Small-angle and large-angle limits of diblock scattering

RESULT
For an incompressible, monodisperse AB diblock in its homogeneous phase, with N segments of length a and A fraction f,
  q → 0:    S(q) → N²a²f²(1−f)²q²/9
  large q:  S(q) → 12f(1−f)/(q²a²)
Neither leading term contains χ.

1. PREMISES AND CONVENTIONS
- M segments of equal volume v fill the volume V = Mv. Each chain has fN segments of A, then (1−f)N of B, with 0 < f < 1. Write h = 1−f and p = fh.
- Chains are Gaussian with the same a in both blocks: ⟨cos q·(r_m−r_n)⟩ = exp(−k|m−n|), k = q²a²/6.
- Segment sums are replaced by integrals. This requires k ≪ 1, since the exponent changes by k from one segment to the next.
- The interaction energy is kT(χ/v)∫φ_A φ_B dr, with χ independent of q.
- Random-phase approximation: each chain responds as an independent Gaussian chain to the mean fields.
- The homogeneous phase is locally stable.
- S(q) = (1/M) Σ ⟨cos q·(r_m−r_n)⟩ over all pairs of A segments in the melt, self-pairs included, at q ≠ 0. S is dimensionless.

2. RESPONSE AND CORRELATION
Let C_i = Σ cos(q·r_m) over the segments of type i. Apply potentials kT w_i cos(q·r) to type i. The Boltzmann factor gains exp(−Σ_j w_j C_j). To first order, with ⟨C_i⟩ = 0 at zero field,
  ⟨C_i⟩ = −Σ_j ⟨C_i C_j⟩ w_j.
Translation invariance gives ⟨cos(q·r_m)cos(q·r_n)⟩ = ½⟨cos q·(r_m−r_n)⟩.
A composition wave φ_i = φ̄_i + ψ_i cos(q·r) gives ⟨C_i⟩ = Mψ_i/2. Hence
  ψ_i = −Σ_j S_ij w_j,   S_ij = (1/M) Σ ⟨cos q·(r_m−r_n)⟩, m in i, n in j.   (1)
The same argument in the interacting melt, with an external field of amplitude ε on A alone, gives
  ψ_A = −S ε.   (2)

3. INDEPENDENT CHAINS
Different chains have independent positions, so their cross terms vanish at q ≠ 0. One chain remains, divided by N.

Block of length L:
  ∫₀ᴸ∫₀ᴸ exp(−k|s−t|) ds dt = 2∫₀ᴸ (L−u)exp(−ku) du = 2(kL + exp(−kL) − 1)/k².
Set x = kN = q²Na²/6 and
  g(f) = 2(fx + exp(−fx) − 1)/x².
Then S_AA = N g(f) and S_BB = N g(h).

Cross term: the separation is the distance from s to the junction plus that from the junction to t, so the integral factorises:
  S_AB = N c,   c = (1 − exp(−fx))(1 − exp(−hx))/x².
Summing over the whole chain: g(f) + g(h) + 2c = g(1).

4. INCOMPRESSIBLE MELT
Incompressibility sets ψ_A = −ψ_B = ψ, enforced by a pressure field of amplitude P acting equally on A and B. An A segment feels χφ_B, a B segment χφ_A. The total amplitudes are
  w_A = ε − χψ + P,   w_B = χψ + P,   w_A − w_B = ε − 2χψ.
Insert them in (1). The condition ψ_A + ψ_B = 0 reads
  (S_AA + S_AB)w_A + (S_AB + S_BB)w_B = 0.
With Σ = S_AA + S_BB + 2S_AB this gives
  w_A = (ε − 2χψ)(S_AB + S_BB)/Σ,
  w_B = −(ε − 2χψ)(S_AA + S_AB)/Σ.
Then ψ = −S_AA w_A − S_AB w_B becomes
  ψ = −S₀(ε − 2χψ),   S₀ = (S_AA S_BB − S_AB²)/Σ.
Solve for ψ and compare with (2):
  S = S₀/(1 − 2χS₀),   S₀ = N[g(f)g(h) − c²]/g(1).   (3)
Local stability means 2χS₀ < 1 at every q. Expanding (3) for small S₀:
  S = S₀ + 2χS₀² + …   (4)
So wherever S₀ → 0 at fixed χ and N, χ drops out of the leading term. Both limits below are of this kind.

5. SMALL q
Expand the exponentials at x ≪ 1:
  g(f) = f²(1 − fx/3 + f²x²/12 − …)
  g(h) = h²(1 − hx/3 + h²x²/12 − …)
  c = p[1 − x/2 + (2−p)x²/12 − …]
Use f + h = 1 and f² + h² = 1 − 2p:
  g(f)g(h) = p²[1 − x/3 + (1/12 − p/18)x² + …]
  c² = p²[1 − x + (7/12 − p/6)x² + …]
The constant terms cancel:
  g(f)g(h) − c² = p²[2x/3 + (p/9 − 1/2)x² + …]
Divide by g(1) = 1 − x/3 + …:
  S₀/N = p²[2x/3 − (5−2p)x²/18 + …]
With (4):
  S/N = (2/3)p²x + [(8/9)χN p⁴ − p²(5−2p)/18]x² + …   (5)
Insert x = q²Na²/6 in the first term:
  S → N · (2/3)p² · q²Na²/6 = N²a²f²(1−f)²q²/9.
χ first enters at order q⁴.

6. LARGE q
Let x ≫ 1 with fx ≫ 1 and hx ≫ 1. The exponentials fall faster than any power of 1/x and are dropped:
  g(f) = 2(fx−1)/x²,   g(h) = 2(hx−1)/x²,   g(1) = 2(x−1)/x²,   c = 1/x².
Therefore
  g(f)g(h) − c² = (4px² − 4x + 3)/x⁴
  S₀/N = (4px² − 4x + 3)/[2x²(x−1)] = 2p/x − 2(1−p)/x² + …
With (4):
  S/N = 2p/x + [8χN p² − 2(1−p)]/x² + …   (6)
Insert x in the first term:
  S → N · 2p · 6/(q²Na²) = 12f(1−f)/(q²a²).
N has cancelled. χ first enters at order 1/q⁴.

Window: the χ term in (6) relative to the leading one is 4χNp/x = 4χp/k. The law therefore needs k ≫ 4χp besides fx ≫ 1 and hx ≫ 1, while the integral form needs k ≪ 1.

7. CROSSING OF THE TWO LAWS
Equate the leading terms: (2/3)p²x = 2p/x, so
  x_c = √(3/p),   q_c = √(6x_c/(Na²)).
At x_c, as at any q, S follows from (3), where χ enters through the factor 1/(1 − 2χS₀).

8. NUMERICAL ILLUSTRATION
Model diblock of the PS-b-PMMA kind: A = PS, f = 0.25. Assumed parameters: N = 200, a = 0.7 nm, χ = 0.035. The results are the model's.

Stability check. From (3), S₀ ≤ S_AA S_BB/Σ ≤ S_AA, since S_AB > 0. Also S_AA ≤ Nf², since the integrand in section 3 is at most 1. Hence 2χS₀ ≤ 2χNf² = 0.875, which is below 1: the homogeneous phase is locally stable at every q.

Low q = 0.05 nm⁻¹, x = 0.0408:
  S₀ (χ = 0)         0.1884
  S from (3)         0.1909
  N²a²p²q²/9         0.1914
  two terms of (5)   0.1910

High q = 1.5 nm⁻¹, x = 36.8, k = 0.184, 4χp = 0.0262:
  S₀ (χ = 0)         1.800
  S from (3)         2.059
  12p/(q²a²)         2.041
  two terms of (6)   2.092

Crossing, x_c = 4, q_c = 0.495 nm⁻¹:
  S₀ (χ = 0)         5.499
  S from (3)         8.940

The factor S/S₀ by which χ raises the scattering is 1.013 at the low q, 1.626 at the crossing and 1.144 at the high q. Of these three points, the crossing responds most strongly to χ.

S(q) from (3) is plotted on logarithmic axes for f = 0.25, N = 200 and a = 0.7 nm, with χ = 0.035 and with χ = 0, together with the lower of the two limiting laws at each q. Around q_c both curves lie well below the laws and are clearly separated by χ. Towards either end they draw together and approach the q² law on the left and the 1/q² law on the right.

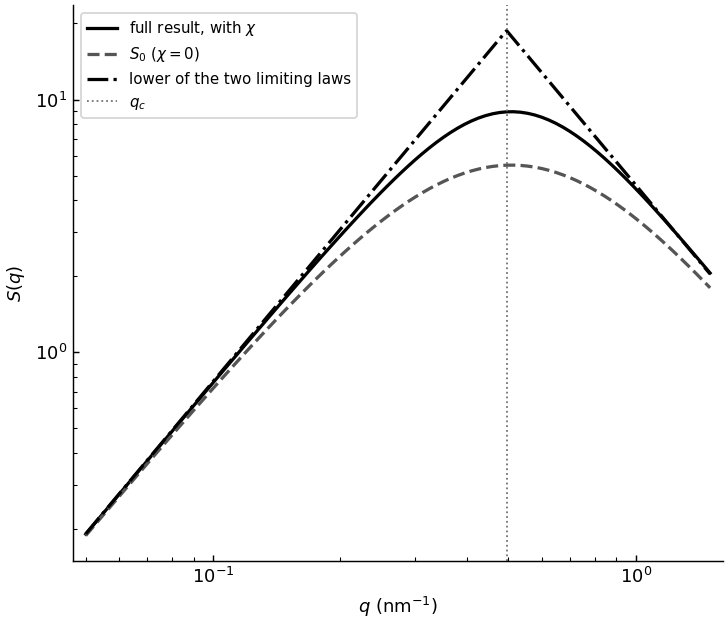

